# How does tunnelling through a capacitor oxide respond to a small change?

A model SiO₂ capacitor film has thickness $d=$ 2.5 nm, barrier height $\phi=$ 3.1 eV and voltage $V=$ 1 V. Which way, and by how much, does its electron transmission change in each of these cases?

- **A.** $d$ grows by 0.1 nm at fixed voltage.
- **B.** $d$ grows by 0.1 nm at fixed field.
- **C.** $\phi$ falls by 0.1 eV at fixed $d$ and $V$.
- **D.** $V$ rises by 0.2 V at fixed $d$ and $\phi$.

## The starting point

Take $q>0$ as the elementary charge and $V>0$ as the magnitude of the film voltage. The electron enters at $x=0$, and $\phi$ is the barrier height there, measured from the electron's energy. The field $F=V/d$ is uniform, image forces are left out, and the effective mass $m$ is constant, with the assumed value 0.5 $m_e$. The barrier is then

$$U(x)=\phi-qFx,\qquad 0\le x\le d .$$

For $qV<\phi$ it is a trapezoid. With the WKB prefactor set to one, $T=e^{-S}$, where

$$S=\frac{2\sqrt{2m}}{\hbar}\int_0^d\sqrt{U(x)}\,dx .$$

**Pause: what does the integral give?** Since $dU=-qF\,dx$,

$$S=\frac{4\sqrt{2m}}{3\hbar qF}\left[\phi^{3/2}-(\phi-qV)^{3/2}\right].$$

The transmission exponent is $-S$. Here $S=$ 29.2 and $T=$ 2.16 × 10⁻¹³. A change $\Delta S$ multiplies $T$ by $e^{-\Delta S}$.

## Predict by reasoning

**Pause: in A and B the film thickens equally. Which change suppresses $T$ more?**

In A the whole trapezoid is stretched. In B the old barrier stays as it was and a slice is added at the exit, where the barrier is lowest. Both changes raise $S$, and A raises it more.

**Pause: C lowers the barrier evenly. D lowers it by $q\Delta V\,x/d$, whose average $q\Delta V/2$ equals the lowering in C. Do they have equal effects?**

A small lowering $\delta(x)$ changes $S$, to first order, by

$$\delta S=-\frac{\sqrt{2m}}{\hbar}\int_0^d\frac{\delta(x)}{\sqrt{U(x)}}\,dx .$$

The weight $1/\sqrt{U}$ grows towards the exit, and D concentrates its lowering there. Both changes raise $T$, and to first order D raises it more.

## Turn the reasoning into sizes

Let $\kappa_1=\sqrt{2m(\phi-qV)}/\hbar$ be the decay constant at the exit.

**A.** At fixed $V$, $F=V/d$ makes $S$ proportional to $d$:

$$\Delta S_A=S\,\frac{\Delta d}{d}.$$

**B.** At fixed $F$, the added slice contributes, to first order,

$$\Delta S_B\approx 2\kappa_1\Delta d .$$

**C.** Setting $\delta=\Delta\phi$, the size of the lowering, in the integral gives

$$\Delta S_C\approx-\frac{2\sqrt{2m}\,d\,\Delta\phi}{\hbar\left(\sqrt{\phi}+\sqrt{\phi-qV}\right)} .$$

**D.** With $F=V/d$, $S$ is a bracket divided by $V$. Differentiating the bracket contributes $2\kappa_1d/V$, and differentiating $1/V$ contributes $-S/V$. Hence

$$\Delta S_D\approx-\frac{\Delta V}{V}\left(S-2\kappa_1d\right).$$

The parenthesis is positive because $U(x)$ exceeds its exit value everywhere before the exit.

**Pause: will the full changes in B, C and D be larger or smaller in magnitude than these estimates?**

In B the barrier keeps falling within the added slice, so the full increase is smaller. In C and D the square root is concave, so its tangent lies above it: the full decrease in $S$ is larger.

## Check by calculation

Now insert the changed parameters into the complete formula for $S$.

| Change | Estimated $\Delta S$ | Full $\Delta S$ | $T_{\text{new}}/T$ |
|---|---:|---:|---:|
| A: thicker, fixed $V$ | 1.17 | 1.17 | 0.311 |
| B: thicker, fixed $F$ | 1.05 | 1.04 | 0.352 |
| C: lower $\phi$ | −0.564 | −0.570 | 1.77 |
| D: higher $V$ | −0.583 | −0.591 | 1.81 |

The signs and both rankings agree with the predictions. The numbers belong to the model with its assumed mass.

## One larger change

**Pause: raise $V$ to $\phi/q=$ 3.10 V at fixed $d$. What happens to the exponent, and to the thickness effect in B?**

The exit height reaches zero, the second term in $S$ vanishes, and the trapezoid becomes a triangle:

$$S=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF}=\frac{4d\sqrt{2m\phi}}{3\hbar}.$$

This gives $S=$ 21.3, so $T$ is 2700 times its starting value.

This is the onset of the Fowler–Nordheim regime. For $qV\ge\phi$ the forbidden region ends at $x=\phi/(qF)\le d$, and the first form of $S$ above continues to hold. It contains $F$ but no separate $d$. Thickening the film at fixed field therefore leaves this WKB exponent unchanged: the effect in B has disappeared.

The curve for B falls to zero at $V=\phi/q$, while the curve for A stays above zero throughout. Both show the full increase $\Delta S$ when the film thickens from 2.5 nm by 0.1 nm, plotted against the starting voltage, with $\phi=$ 3.1 eV and $m=$ 0.5 $m_e$ held fixed.

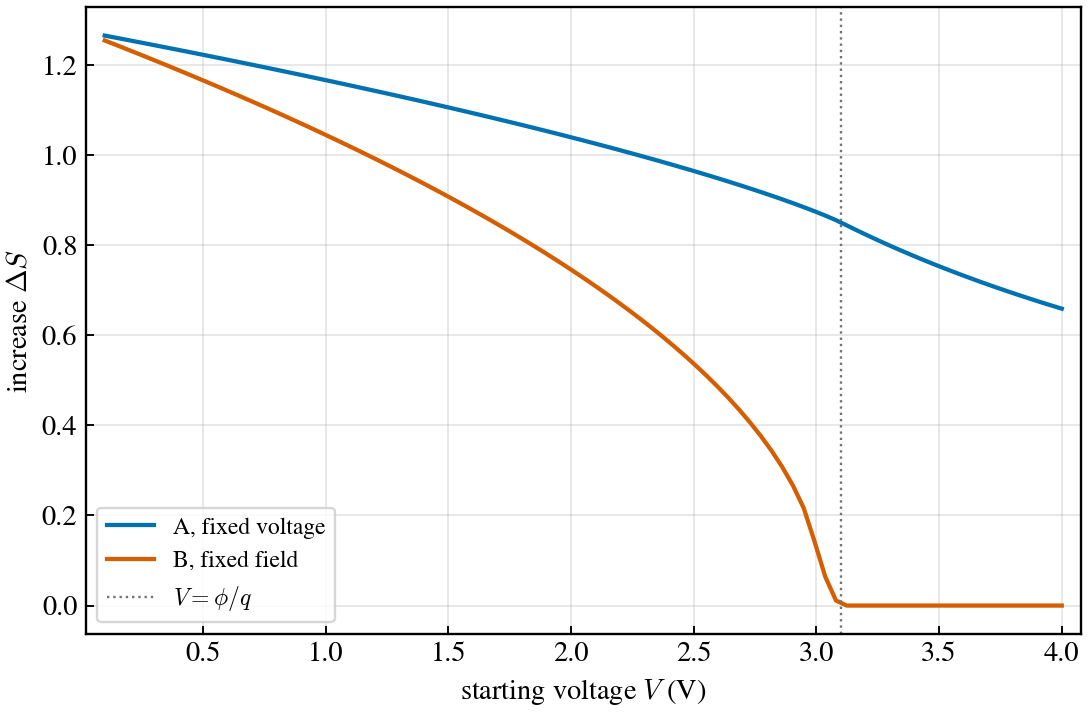

